# Forbidden LO Raman scattering at an E₁-type edge of InSb: limits and scaling

An LO phonon carries an electric potential that acts on electrons and holes with opposite sign. For a phonon of zero wavevector the two actions on a photoexcited pair cancel. At finite wavevector $q$ a remainder survives, and it gives a Raman line with parallel polarizations along a cube axis, where the deformation-potential line is forbidden. This tutorial derives the remainder and its limits.

## Model and conventions

Light is backscattered along [001], with photon wavevectors $\mathbf k_S=-\mathbf k_L$ and a real $q=2k_L$. One phonon of energy $\hbar\omega_0$ is emitted. The edge consists of four valleys with axes $\mathbf n$ along ⟨111⟩, and these premises hold:

- Electron and hole have transverse masses $m_e$, $m_h$. Their longitudinal masses are larger by a common factor $\gamma$.
- Pairs are uncorrelated and undamped, and the resonant time order alone is kept.
- The optical dipole is constant and normal to $\mathbf n$, with equal strength in both transverse directions.

Define
$$M=m_e+m_h,\quad \mu=\frac{m_em_h}{M},\quad s_e=\frac{m_e}{M},\quad s_h=\frac{m_h}{M},\quad \delta=s_h-s_e .$$

The detunings are $a=E_1-\hbar\omega_L$ and $b=E_1-\hbar\omega_S=a+\hbar\omega_0$. Here $E_1$ includes the kinetic energy of the pair's total momentum, which is the same before and after scattering because $\mathbf k_S=-\mathbf k_L$.

In a crystal of volume $V$ the emission coupling is $+iC_F/(q\sqrt V)$ for the electron and $-iC_F/(q\sqrt V)$ for the hole, with
$$C_F^2=\frac{e^2\hbar\omega_0}{2\varepsilon_0}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right).$$

## From cancellation to a closed form

Emission by the electron shifts the relative wavevector of the pair by $-s_h\mathbf q$; emission by the hole shifts it by $+s_e\mathbf q$. Scaling the longitudinal component by $\sqrt\gamma$ makes the pair energy isotropic. For $\mathbf q\parallel[001]$ every valley has $(\mathbf q\cdot\mathbf n)^2=q^2/3$, so $q$ is replaced by $gq$ with
$$g^2=\frac{2+1/\gamma}{3}.$$

With $\kappa_a=\sqrt{2\mu a}/\hbar$, $\kappa_b=\sqrt{2\mu b}/\hbar$ and $K=\kappa_a+\kappa_b$, each process needs the integral
$$\int\!\frac{d^3p}{(2\pi)^3}\frac{1}{(p^2+\kappa_a^2)(|\mathbf p+\mathbf Q|^2+\kappa_b^2)}=\frac{1}{4\pi Q}\arctan\frac QK .$$
It follows because each factor is the Fourier transform of $e^{-\kappa r}/(4\pi r)$, which leaves the radial integral of $e^{-Kr}\sin(Qr)/(4\pi Qr)$.

Subtract the hole process from the electron process. With the optical factors, $i$ and $1/\sqrt V$ taken out, the valley amplitude is
$$S_F=\frac{C_F}{q}\frac{\sqrt\gamma}{4\pi K}\left(\frac{2\mu}{\hbar^2}\right)^2B(x),\qquad x=\frac{gq}{K},$$
$$B(x)=\frac{\arctan(s_hx)}{s_hx}-\frac{\arctan(s_ex)}{s_ex}.$$

Since $B(0)=0$, the cancellation is explicit. Since $s_h^2-s_e^2=\delta$, the leading term is $B=-\delta x^2/3$. Using $1/(\sqrt a+\sqrt b)=(\sqrt b-\sqrt a)/\hbar\omega_0$,
$$\boxed{S_F=\frac{m_e-m_h}{m_e+m_h}\,\frac{C_F\,g^2\sqrt\gamma\,q}{12\pi}\left(\frac{2\mu}{\hbar^2}\right)^{1/2}\left[\frac{\sqrt{a+\hbar\omega_0}-\sqrt a}{\hbar\omega_0}\right]^3}$$

The dipole factor of a valley is $\delta_{ij}-n_in_j$. Its sum over the four axes is $\tfrac83\delta_{ij}$, so the Raman tensor is diagonal.

## Dimensional analysis

The constants $\mu$ and $\hbar$ turn the detunings into the wavenumbers $\kappa_a$ and $\kappa_b$. Dimensions alone would allow $B$ to depend on $gq/\kappa_a$, $\kappa_b/\kappa_a$ and $\delta$. The integral shows that the first two enter through the single ratio $x=gq/K$. The length $1/K$ is the range over which the two pair propagators overlap, and $x$ compares it with the phonon's wavelength.

At small $x$ and for a common energy scale $E$ of the detunings, $S_F\propto C_F\,q\,\mu^{1/2}E^{-3/2}$ at fixed $\delta$ and $\gamma$.

## Regimes of each parameter

**Wavevector.** For small and large $x$,
$$B=-\frac{\delta x^2}{3}\left[1-\frac{3(1+\delta^2)}{10}x^2+\dots\right],$$
$$B=-\frac{2\pi\delta}{(1-\delta^2)x}\left[1-\frac{8}{\pi(1-\delta^2)x}+\dots\right].$$
At fixed $K$ the amplitude varies as $B/x$: it rises as $q$ and later falls as $q^{-2}$. The two leading forms meet at $x_*^3=6\pi/(1-\delta^2)$.

The wavevector, expressed as $x=gq/K$, is varied in the figure at fixed $K$ and for an assumed $\delta$ of 0.5; the plotted amplitude is $|B|/x$. The full result follows the linear form at small $x$, passes through a broad maximum below $x_*$ = 2.93 and approaches the $x^{-2}$ form from below. Near $x_*$ both leading forms lie well above it.

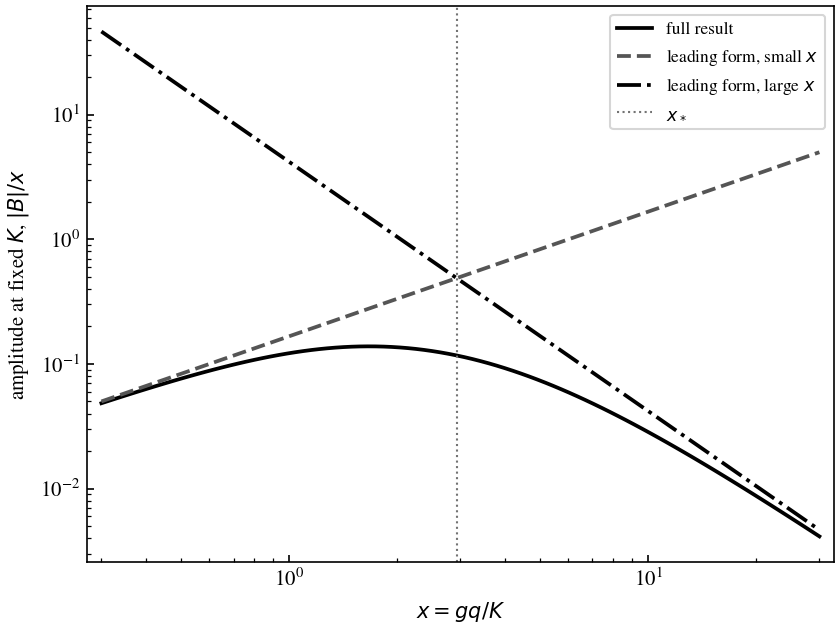

**Mass ratio.** Equal masses give $B=0$ at every $q$. For a light electron, $s_e\ll1$, an intermediate range $1\ll x\ll1/s_e$ opens:
$$B\approx-\left[1-\frac{\pi}{2x}-\frac{s_e^2x^2}{3}\right].$$
There the hole process keeps its full $q=0$ strength while the electron process has died out. This range meets the large-$x$ form at $x=\pi/(2s_e)$.

**Detuning below the edge.** At small $x$ the amplitude follows $K^{-3}$. Far from and close to the edge,
$$\frac{1}{(\sqrt a+\sqrt b)^3}=\frac{1}{8a^{3/2}}\left[1-\frac{3\hbar\omega_0}{4a}+\dots\right],$$
$$\frac{1}{(\sqrt a+\sqrt b)^3}=\frac{1}{(\hbar\omega_0)^{3/2}}\left[1-3\sqrt{\frac{a}{\hbar\omega_0}}+\dots\right].$$
The leading forms meet at $a=\hbar\omega_0/4$.

**Between the two resonances.** Set $a=-t\hbar\omega_0$ with $0<t<1$. Outgoing pairs require $\kappa_a=-i\sqrt{2\mu|a|}/\hbar$, so
$$K=\kappa_0\left(\sqrt{1-t}-i\sqrt t\right),\qquad \kappa_0=\frac{\sqrt{2\mu\hbar\omega_0}}{\hbar}.$$
Thus $|K|=\kappa_0$ throughout. The leading amplitude has a plateau of width $\hbar\omega_0$ in laser energy, along which its phase turns. Outside this window $|K|>\kappa_0$, and the amplitude falls. On the plateau $|S_F|\propto C_F(\hbar\omega_0)^{-3/2}$, which is $1/\hbar\omega_0$ at fixed dielectric constants.

## The second-derivative law and the valley length

Far below the edge set $\kappa_a=\kappa_b=\kappa$. With constant optical prefactors, the valley's resonant susceptibility is proportional to $\Sigma=\int d^3p\,(2\pi)^{-3}(p^2+\kappa^2)^{-1}$, and
$$\frac{d^2\Sigma}{d(\kappa^2)^2}=\frac{1}{16\pi\kappa^3}.$$
The $Q^2$ term of the pair integral is $-Q^2/(96\pi\kappa^3)$, which equals $-\tfrac{Q^2}{6}\,d^2\Sigma/d(\kappa^2)^2$. Since $\kappa^2$ is linear in $\omega_L$, the amplitude scales as $d^2\chi/d\omega^2$.

Now let the valley end where the longitudinal pair energy reaches $W$, and take $\gamma\gg1$ so that the $1/\gamma$ part of $g^2$ drops out. A slice at fixed longitudinal wavevector is two-dimensional. Its $Q^2$ term is $-Q^2/(24\pi\kappa^4)$, with the longitudinal energy included in $\kappa^2$. This is again $-Q^2/6$ times the second derivative of the slice's susceptibility integral, so the law survives the change of dimension. Summing the slices multiplies the amplitude of the unbounded valley by
$$f(y)=\frac2\pi\left[\arctan y+\frac{y}{1+y^2}\right],\qquad y=\sqrt{W/a}.$$

- Long valley, $y\gg1$: $f=1-4/(3\pi y^3)$, and the amplitude follows $a^{-3/2}$.
- Short or flat valley, $y\ll1$: $f=(4y/\pi)(1-2y^2/3)$, and the amplitude follows $a^{-2}$.
- The leading forms meet at $a=16W/\pi^2$.

## Interference with the allowed term

Let the LO displacement along $z$ shift the pair energy in valley $\mathbf n$ with coupling $C_D\,\mathrm{sgn}(n_xn_y)/\sqrt V$, where $C_D$ is real. The sign pattern is the one that the cubic symmetry of zinc blende prescribes. At leading order in $q$,
$$S_D=C_D\frac{\sqrt\gamma}{4\pi K}\left(\frac{2\mu}{\hbar^2}\right)^2,\qquad \frac{S_F}{S_D}=-\frac{C_F}{C_D}\frac{\delta g^2q}{3K^2}.$$
The valley sum now gives $-\tfrac43$ in the $xy$ and $yx$ elements and zero elsewhere. Both terms create the same phonon, so amplitudes add. With parallel polarizations along $[110]$ and $[1\bar10]$ they are
$$A_{110}=\tfrac83iS_F-\tfrac43S_D,\qquad A_{1\bar10}=\tfrac83iS_F+\tfrac43S_D .$$

The factor $i$ arises because the potential is the integral of a field in phase with the displacement. Let $r=2|S_F/S_D|$. For positive $C_D$ and $\delta$, the contrast in the window between the resonances is
$$\frac{I_{110}-I_{1\bar10}}{I_{110}+I_{1\bar10}}=-\frac{4r\sqrt{t(1-t)}}{1+r^2}.$$
Outside the window $K^2$ is real and the contrast vanishes. At $t=\tfrac12$ and $r=1$ the $[110]$ line is extinguished.

## Numbers for InSb

The compiled LO wavenumber is 190 cm⁻¹ (arXiv:1704.04770), so $\hbar\omega_0$ = 23.6 meV. The compiled dielectric constants are $\varepsilon_s$ = 17.9 and $\varepsilon_\infty$ = 15.7 (Rakita 2019). They give $C_F^2$ = 1670 meV² nm.

The edge itself is a model with assumed parameters: $E_1$ = 2.0 eV, $m_e$ = 0.08 and $m_h$ = 0.24 free-electron masses, $\gamma$ = 100, $W$ = 100 meV, and a refractive index of 4. The wavevector is held at its value for $\hbar\omega_L=E_1$, which is $q$ = 0.0811 nm⁻¹. The results below belong to this model.

The resonance wavenumber is $\kappa_0$ = 0.193 nm⁻¹. Amplitudes in the table are leading-order values for an unbounded valley, relative to the plateau.

| $a$ (meV) | $x$ | $(\kappa_0/K)^3$ | far form $(\hbar\omega_0/4a)^{3/2}$ |
|---|---|---|---|
| 0 | 0.345 | 1 | – |
| 5 | 0.221 | 0.263 | 1.28 |
| 50 | 0.107 | 0.0298 | 0.0404 |
| 200 | 0.0575 | 0.00464 | 0.00505 |

The crossovers are:

- **Wavevector:** $x_*$ = 2.93. The largest $x$ in the table lies below it, and the first correction there lowers the amplitude by 4.5 %.
- **Detuning:** $a=\hbar\omega_0/4$ = 5.89 meV.
- **Valley length:** $a=16W/\pi^2$ = 162 meV. At 200 meV the factor $f$ is 0.692.
- **Coupling:** on the plateau $r=1$ when $C_D/C_F$ = 0.488 nm. A smaller ratio makes the forbidden term the larger one.

For an assumed $C_D/C_F$ of 1 nm, $r$ = 0.488 on the plateau. At its centre the contrast between the two diagonal polarizations is −0.788.

To separate the terms in this geometry, use parallel polarizations along [100] for the Fröhlich term and crossed polarizations along [100] and [010] for the deformation-potential term. The two parallel diagonal settings then give the cosine of the relative phase of $iS_F$ and $S_D$.